## Co-solubility of a mobile donor with fixed dopants

A germanium crystal contains fixed antimony donors and takes up lithium from a reservoir at temperature $T$. The model treats lithium as a mobile single donor and antimony as an immobile one, both fully ionised. The reservoir holds the chemical potential of lithium constant.

Let $n$ and $p$ be the electron and hole densities, $[D^+]$ the density of lithium ions, and $N_D$ and $N_A$ the densities of fixed, ionised donors and acceptors. Their net density is

$$N=N_D-N_A .$$

The intrinsic density is $n_i$, and $K$ is the constant of the reaction $\mathrm{Li(reservoir)}\rightleftharpoons \mathrm{Li^+}+e^-$ with the fixed lithium activity absorbed in it. It has the dimension of a density squared. With $s^2=n_i^2+K$, the result is

$$n=\frac N2+\sqrt{\frac{N^2}{4}+s^2},\qquad [D^+]=\frac Kn .$$

For acceptors alone, $N=-N_A$ and

$$n=-\frac{N_A}{2}+\sqrt{\frac{N_A^2}{4}+n_i^2+K}.$$

## First derivation: mass action and neutrality

For dilute ions and non-degenerate carriers, the law of mass action applies to the lithium reaction and to electron–hole pair creation:

$$[D^+]\,n=K,\qquad np=n_i^2 .$$

Local charge neutrality requires

$$n=N+p+[D^+] .$$

Both positive mobile densities are now expressed through $n$:

$$n=N+\frac{n_i^2+K}{n}\quad\Longrightarrow\quad n^2-Nn-s^2=0 .$$

The product of the two roots is $-s^2<0$, so one root is positive and the other negative. The positive root is the stated $n$, and mass action then gives $[D^+]=K/n$.

## Second derivation: counting neutral states

This route starts from statistical weights and uses neither mass-action law.

**Weights.** Take a crystal of volume $V$ with $k$ electrons, $h$ holes and $L$ lithium ions. The fixed dopants carry the net charge number $M=NV$, an integer. Every admitted state is neutral:

$$k=m+M,\qquad m=h+L .$$

Let $E_c$ and $E_v$ be the band edges, $N_c$ and $N_v$ the effective densities of states, $N_{\rm int}$ the density of interstitial sites, $g$ the free energy of an ion on a site, and $\mu$ the chemical potential of lithium atoms in the reservoir. For ideal, dilute particles the weight of a state is

$$\frac{(Vz_e)^k}{k!}\,\frac{(Vz_h)^h}{h!}\,\frac{(Vz_L)^L}{L!},$$

$$z_e=N_ce^{-E_c/k_BT},\quad z_h=N_ve^{E_v/k_BT},\quad z_L=N_{\rm int}e^{(\mu-g)/k_BT}.$$

Here $z_ez_h=N_cN_ve^{-(E_c-E_v)/k_BT}=n_i^2$. Define $K=z_ez_L$; the end of the derivation shows that this is the mass-action constant.

**Distribution of positive carriers.** At fixed $m$, the binomial theorem sums the weights over $h+L=m$. The probability of $m$ is therefore

$$P(m)\propto\frac{w^m}{m!\,(m+M)!},\qquad w=V^2(z_ez_h+z_ez_L)=V^2s^2,$$

where $m\ge0$ and $m+M\ge0$. Since $m(m+M)P(m)=wP(m-1)$, and the left side vanishes at the smallest allowed $m$, summation over $m$ gives

$$\langle m(m+M)\rangle=w .$$

**Fluctuations.** Write $f(m)=m(m+M)$. Because $P(m)$ depends on $w$ through $w^m$ and its normalisation,

$$w\frac{d\langle f\rangle}{dw}=\langle mf\rangle-\langle m\rangle\langle f\rangle .$$

The left side equals $w$, because $\langle f\rangle=w$. With an independent copy $m'$ of $m$, the covariance on the right becomes

$$w=\tfrac12\left\langle (m-m')^2(m+m'+M)\right\rangle .$$

Both $m+M$ and $m'+M$ are non-negative, so $m+m'+M$ is at least as large as $m$ and as $m'$, and hence at least $|m-m'|$. Therefore $\langle|m-m'|^3\rangle\le2w$, and Jensen's inequality yields

$$2\,\mathrm{Var}(m)=\langle(m-m')^2\rangle\le(2w)^{2/3}.$$

Since $w=V^2s^2$, the bound on the variance grows as $V^{4/3}$, and $\mathrm{Var}(m)/V^2\to0$ as $V\to\infty$ at fixed $N$.

**Large volume.** Let $x=\langle m\rangle/V$. Dividing $\langle m(m+M)\rangle=w$ by $V^2$ gives

$$x^2+Nx=s^2-\frac{\mathrm{Var}(m)}{V^2}\longrightarrow s^2 .$$

Both $x$ and $x+N$ are non-negative, so $x\ge-N/2$, which selects the upper root:

$$x=-\frac N2+\sqrt{\frac{N^2}{4}+s^2},\qquad n=x+N=\frac N2+\sqrt{\frac{N^2}{4}+s^2}.$$

At fixed $m$, the number $L$ follows a binomial distribution with probability $z_L/(z_h+z_L)=K/(n_i^2+K)$. Hence

$$[D^+]=\frac{K}{n_i^2+K}\,x=\frac Kn ,$$

where the last step uses $xn=s^2$. The product $[D^+]n$ equals $z_ez_L$, which identifies $K$ as the mass-action constant.

## Limits and the form with the undoped solubility

The expression $[D^+]=Kx/s^2$ displays the effect of acceptors:

$$[D^+]=\frac{K}{K+n_i^2}\left(\frac{N_A}{2}+\sqrt{\frac{N_A^2}{4}+n_i^2+K}\right)\longrightarrow\frac{K}{K+n_i^2}\,N_A\qquad(N_A\to\infty).$$

The arrow means that the ratio of the two sides tends to 1. The prefactor is the lithium share of the positive mobile charge.

For donors, $N=N_D$ and $n>N_D$, so

$$[D^+]<\frac{K}{N_D},\qquad [D^+]\longrightarrow\frac{K}{N_D}\qquad(N_D\to\infty).$$

Differentiation gives the sign of the response at any $N$:

$$\frac{d[D^+]}{dN}=-\frac{K}{2n\sqrt{N^2/4+s^2}}<0 .$$

Added donors lower the lithium solubility and added acceptors raise it. The electron is the common ion of the two donor species.

Let $D_0$ be the lithium solubility at $N=0$, with the same reservoir and temperature. Then $D_0=K/\sqrt{n_i^2+K}$, or $K^2-D_0^2K-D_0^2n_i^2=0$, whose positive root is

$$K=\frac{D_0^2}{2}\left(1+\sqrt{1+\frac{4n_i^2}{D_0^2}}\right).$$

With $a=K/(K+n_i^2)=D_0^2/K$, the solubility becomes

$$[D^+]=-\frac{aN}{2}+\sqrt{\frac{a^2N^2}{4}+D_0^2},\qquad a=\frac{2}{1+\sqrt{1+4n_i^2/D_0^2}} .$$

## Worked example

Take $T=$ 300 K and the compiled germanium gap of 0.66 eV at that temperature (Wing 2021). The assumed effective densities of states are $N_c=$ 10¹⁹ cm$^{-3}$ and $N_v=$ 5 × 10¹⁸ cm$^{-3}$, and the assumed undoped solubility is $D_0=$ 5 × 10¹³ cm$^{-3}$. The results therefore belong to this model of lithium in germanium.

From $n_i=\sqrt{N_cN_v}\,e^{-E_g/2k_BT}$, with $E_g=E_c-E_v$, the intrinsic density is 2.02 × 10¹³ cm$^{-3}$. The formula for $K$ then gives 2.86 × 10²⁷ cm$^{-6}$. The table compares a crystal containing antimony with one containing a fixed acceptor at the same density.

| Fixed dopant | Density (cm$^{-3}$) | $n$ (cm$^{-3}$) | $[D^+]$ (cm$^{-3}$) | Limiting form (cm$^{-3}$) |
|---|---|---|---|---|
| Sb donor | 10¹⁵ | 1.00 × 10¹⁵ | 2.85 × 10¹² | 2.86 × 10¹² |
| acceptor | 10¹⁵ | 3.26 × 10¹² | 8.78 × 10¹⁴ | 8.75 × 10¹⁴ |

Antimony reduces the lithium solubility by a factor of 17.6, while the acceptor raises it by a factor of 17.6.

The plot below shows $[D^+]$ against the density of fixed donors or acceptors, together with the two limiting forms, at $T=$ 300 K and $D_0=$ 5 × 10¹³ cm$^{-3}$ with the gap and effective densities of states given above. At low doping both curves lie close to $D_0$; at high doping they separate and approach their limiting forms, the acceptor curve from above and the donor curve from below.

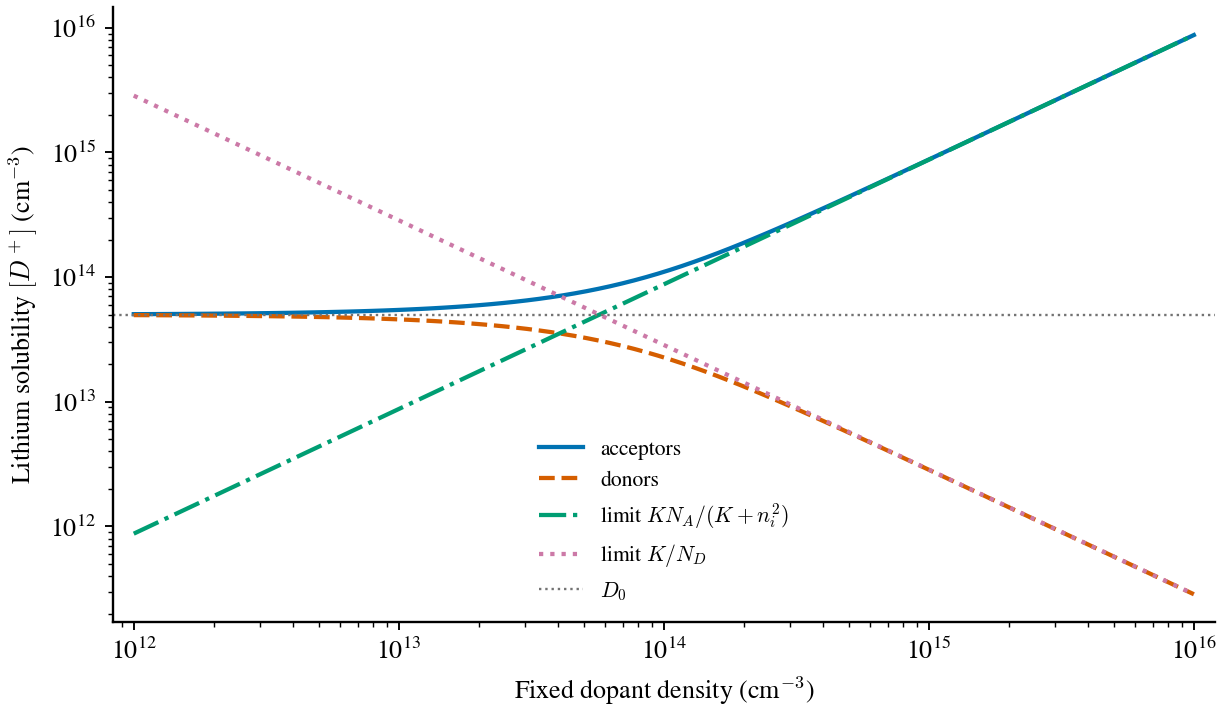

## What each route assumes

Both routes assume equilibrium with a reservoir of fixed lithium activity, dilute non-interacting ions, non-degenerate carriers, and fully ionised dopants of fixed density. Neither includes neutral lithium or pairs between lithium and acceptors.

**Mass action and neutrality.** This route takes the two mass-action laws as premises, with $K$ and $n_i$ independent of doping. It also assumes local neutrality of the macroscopic densities. It needs no microscopic expression for either constant.

**Counting neutral states.** This route assumes the ideal-particle weights, with few ions compared with interstitial sites, and imposes neutrality on the whole crystal in every state. It takes the limit of large volume at fixed $N$. The mass-action law for lithium then follows from the weights, as does the vanishing of relative fluctuations.